## Appendix. Nucleation parameters of a threshold selector from ramped switching voltages

### Model and data

A model selector, standing for a GeSe film between two electrodes, switches on as soon as the first conducting nucleus forms. Nucleation is taken to be a Poisson process with rate

$$\lambda(V)=\frac{1}{\tau_0}\,e^{-A/V},$$

where $V>0$ is the voltage across the film. The voltage scale $A$ and the time $\tau_0$ are constants of the device at fixed temperature. Every ramp $V=rt$ starts at zero from the same off state, and switching events are independent.

The unknowns $A$ and $\tau_0$ are to be inferred, with their errors, from the readings below. The readings were made for this exercise, so the inferred parameters belong to the model and not to GeSe. Each of the $n=5$ medians represents $N=$ 400 events and is rounded to a step $q=$ 0.01 V.

| $i$ | Ramp rate $r_i$ (V/s) | Median switching voltage $V_i$ (V) |
|---|---|---|
| 1 | 10⁴ | 2.13 |
| 2 | 10⁵ | 2.38 |
| 3 | 10⁶ | 2.74 |
| 4 | 10⁷ | 3.15 |
| 5 | 10⁸ | 3.77 |

A separate series of $N$ events at 10⁸ V/s has the quartiles $V_{1/4}=$ 3.49 V and $V_{3/4}=$ 3.97 V. Inside logarithms, voltages are expressed in volts and times in seconds.

### Dependence of the median on ramp rate

The probability that the selector is still off at voltage $V$ is $e^{-H}$, with $H=\int\lambda\,dt$. The substitution $v=V/u$ gives

$$H(V)=\frac{1}{r\tau_0}\int_0^V e^{-A/v}\,dv=\frac{V E_2(x)}{r\tau_0},\qquad x=\frac{A}{V},\tag{1}$$

where $E_\nu(x)=\int_1^\infty e^{-xu}u^{-\nu}\,du$. The median $V_m$ has $e^{-H}=1/2$, so that

$$V_m E_2(A/V_m)=r\tau_0\ln 2.\tag{2}$$

Define

$$g(x)=e^xE_2(x)=\int_0^\infty\frac{e^{-xz}}{(1+z)^2}\,dz.$$

Since $e^{-2z}<(1+z)^{-2}<1$ for $z>0$, this function obeys $x/(x+2)<xg<1$. For $V_m\ll A$ it can therefore be replaced by $1/x$, with $1-xg<2/(x+2)$, and Eq. (2) becomes

$$V_m^2\,e^{-A/V_m}=A\,r\tau_0\ln 2.\tag{3}$$

With $\Lambda=A/(r\tau_0\ln 2)$, Eq. (3) reads $x+2\ln x=\ln\Lambda$. Its solution in terms of the principal Lambert function $W$ is

$$V_m=\frac{A}{2W(\sqrt{\Lambda}/2)}.\tag{4}$$

Because $(\ln x)/x\to0$, the ratio of $V_m$ to $A/\ln\Lambda$ tends to 1 as $\Lambda\to\infty$. In this limit a faster ramp raises the median as the reciprocal of a decreasing logarithm.

The inversion needs two derivatives of Eq. (1). From $E_2'=-E_1$ and $E_2=e^{-x}-xE_1$,

$$\frac{\partial\ln H}{\partial V}=\frac1w,\quad w=Vg;\qquad \frac{\partial\ln H}{\partial\ln A}=-k,\quad k=\frac1g-1.\tag{5}$$

Holding $H=\ln2$ while $r$ changes gives $dV_m/d\ln r=w$.

### Inversion

The logarithm of Eq. (3) is a straight line in $1/V_m$:

$$\ln\frac{V_m^2}{r}=\frac{A}{V_m}+\ln(A\tau_0\ln2).$$

An unweighted least-squares line through the five points gives the first estimates $A=$ 39.5 V and $\tau_0=$ 1.4 × 10⁻¹³ s.

To retain the full function $g$, put $\theta=\ln\tau_0$ and form the residuals of Eq. (2):

$$\rho_i=\ln\frac{H(V_i)}{\ln2}=\theta_i(A)-\theta,\qquad \theta_i(A)=\ln\frac{V_iE_2(A/V_i)}{r_i\ln2}.$$

Let a bar denote the mean over the five ramps. By Eq. (5), $\sum_i\rho_i^2$ is stationary when

$$\theta=\bar\theta,\qquad \sum_i(k_i-\bar k)(\theta_i-\bar\theta)=0.\tag{6}$$

The second condition is an equation for $A$ alone, and the first then fixes $\tau_0$. The solution is $A=$ 39.8 V and $\tau_0=$ 1.1 × 10⁻¹³ s.

The straight line underestimates this $A$ by 0.79 % and overestimates this $\tau_0$ by a factor of 1.28. The difference comes from the omitted factor $xg$, which falls from 0.907 at the slowest ramp to 0.850 at the fastest.

### Errors of the readings

All errors are propagated to first order. A reading displaced by $\delta V$ changes $\ln H$ by $\varepsilon=\delta V/w$.

The quantile $V_p$ of cumulative probability $p$ has $H=L_p\equiv-\ln(1-p)$. The probability density there is $f_p=e^{-H}\,\partial H/\partial V=(1-p)L_p/w_p$. For large $N$ and a continuous, positive density, the theorem on sample quantiles gives their covariance as $p(1-p')/(Nf_pf_{p'})$ for $p\le p'$. Division by $w_pw_{p'}$ yields

$$\operatorname{Cov}(\varepsilon_p,\varepsilon_{p'})=\frac{p}{N(1-p)L_pL_{p'}}.\tag{7}$$

For a median this is $1/[N(\ln2)^2]$ at every ramp rate, which is the reason for the equal weights in Eq. (6). Rounding is modelled as an independent error distributed uniformly over one step. The variance of $\varepsilon_i$ is then

$$s_i^2=\frac{1}{N(\ln2)^2}+\frac{q^2}{12w_i^2}.$$

At the fitted parameters the quantities are as follows.

| $i$ | $x_i$ | $k_i$ | $w_i$ (V) | $s_i$ | $\rho_i$ |
|---|---|---|---|---|---|
| 1 | 18.7 | 19.6 | 0.103 | 0.077 | 0.045 |
| 2 | 16.7 | 17.6 | 0.128 | 0.076 | -0.084 |
| 3 | 14.5 | 15.4 | 0.167 | 0.074 | 0.076 |
| 4 | 12.6 | 13.5 | 0.217 | 0.073 | -0.074 |
| 5 | 10.6 | 11.4 | 0.304 | 0.073 | 0.036 |

Each residual is smaller in magnitude than $2s_i$.

### Errors of the parameters

Near the true parameters, $\rho_i=\varepsilon_i-k_i\,\delta\ln A-\delta\theta$. Minimising the sum of squares is thus a linear regression of $\varepsilon_i$ on $k_i$, with solution

$$\delta\ln A=\sum_i c_i\varepsilon_i,\qquad \delta\theta=\sum_i b_i\varepsilon_i,\tag{8}$$

$$c_i=\frac{k_i-\bar k}{\sum_j(k_j-\bar k)^2},\qquad b_i=\frac1n-\bar k\,c_i.$$

For independent readings,

$$\sigma_{\ln A}^2=\sum_i c_i^2s_i^2,\qquad \sigma_\theta^2=\sum_i b_i^2s_i^2,\qquad \operatorname{Cov}(\ln A,\theta)=\sum_i c_ib_is_i^2.$$

The result is $A=$ 39.8 ± 0.5 V, a relative standard error of 1.2 %. The error $\sigma_\theta=$ 0.18 leaves $\tau_0$ uncertain by a factor of 1.20. It exceeds $\sigma_{\ln A}$ because $\theta$ is the intercept at $k=0$, whereas the data are centred on $\bar k=$ 15.5. The same extrapolation gives $\ln A$ and $\theta$ a correlation coefficient of -0.983.

A median calculated from the fit carries the error

$$\delta V_m=w\,(k\,\delta\ln A+\delta\theta)=w\sum_i\left[\frac1n+(k-\bar k)c_i\right]\varepsilon_i,$$

with $w$ and $k$ evaluated at that median. At 10⁸ V/s, Eq. (2) gives $V_m=$ 3.759 ± 0.017 V, with a local slope $w\ln10=$ 0.70 V per decade of ramp rate. The anticorrelation makes the relative error of this median smaller than that of $A$. With the same parameters, Eq. (4) gives 3.71 V and the limiting form $A/\ln\Lambda$ gives 2.57 V.

The plot below shows the five readings and the ramp rate needed to reach a given median according to each of the three forms, all with the fitted $A=$ 39.8 V and $\tau_0=$ 1.1 × 10⁻¹³ s. Equation (2) follows the readings, and Eq. (4) lies close to it, at slightly lower voltages. The limiting form puts the median far too low at every ramp rate used, because the term $2\ln x$ that it drops is not small compared with $x$.

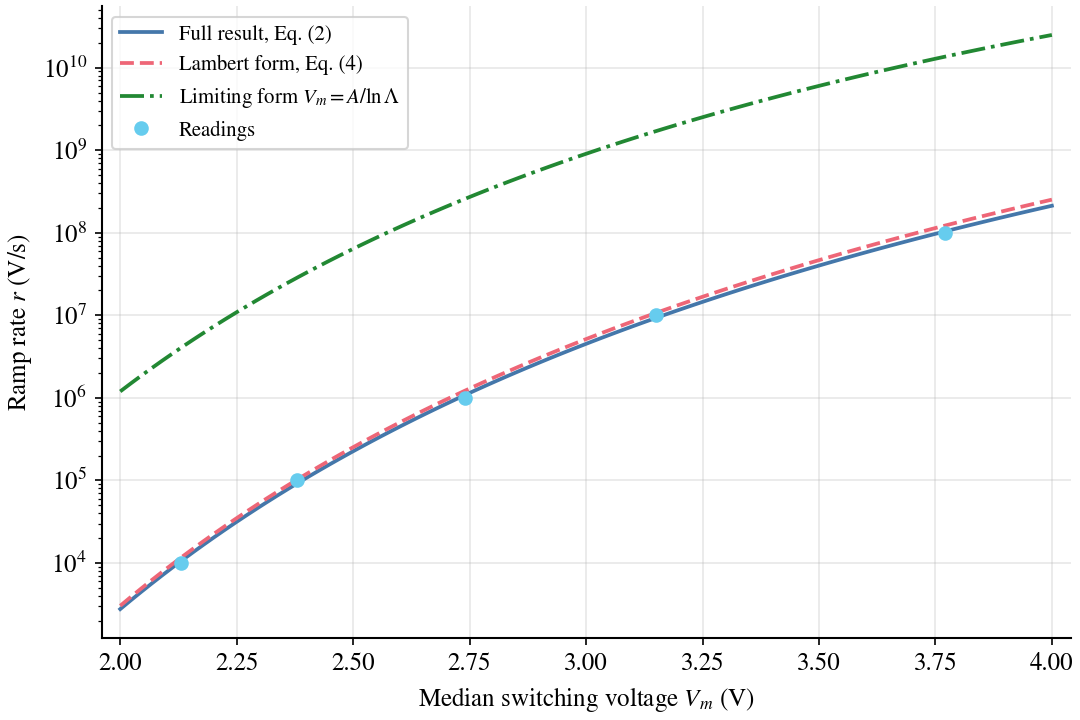

### Calibration errors

A gain error multiplies all $V_i$ and $r_i$ by one factor. Each $\theta_i$ is unchanged if $A$ is multiplied by that factor too, so the gain error passes into $A$ and leaves $\tau_0$ unaffected.

An offset $V_{\rm off}$ added to all voltage readings at fixed $r_i$ gives $\varepsilon_i=V_{\rm off}/w_i$ in Eq. (8). An offset of 0.02 V changes $\ln A$ by 0.016 and $\theta$ by −0.12. The shift in $\ln A$ exceeds its statistical error, and it does not decrease with $N$.

### Check from the spread at one ramp rate

In the ratio of Eq. (1) at the two quartiles, $r\tau_0$ cancels:

$$\frac{V_{3/4}E_2(A/V_{3/4})}{V_{1/4}E_2(A/V_{1/4})}=\frac{L_{3/4}}{L_{1/4}}=\frac{\ln4}{\ln(4/3)}.\tag{9}$$

Linearising with Eq. (5) gives $\delta\ln A=(\varepsilon_{1/4}-\varepsilon_{3/4})/(k_{1/4}-k_{3/4})$. By Eq. (7), with rounding added, the numerator has the variance

$$\frac1N\left[\frac{1}{3L_{1/4}^2}+\frac{3}{L_{3/4}^2}-\frac{2}{3L_{1/4}L_{3/4}}\right]+\frac{q^2}{12}\left[\frac1{w_{1/4}^2}+\frac1{w_{3/4}^2}\right].$$

Equation (9) then yields $A=$ 38.5 ± 2.9 V. Its relative error is 6.4 times that obtained from the five medians, and the two independent estimates agree within this error. One value of $A$ therefore accounts for both the spread at a fixed ramp rate and the shift between ramp rates.

The readings were constructed by adding scatter to the model's quantiles and rounding, with the assumed values $A=$ 40 V and $\tau_0=$ 10⁻¹³ s. The fit to the medians recovers both $\ln A$ and $\ln\tau_0$ within one standard error.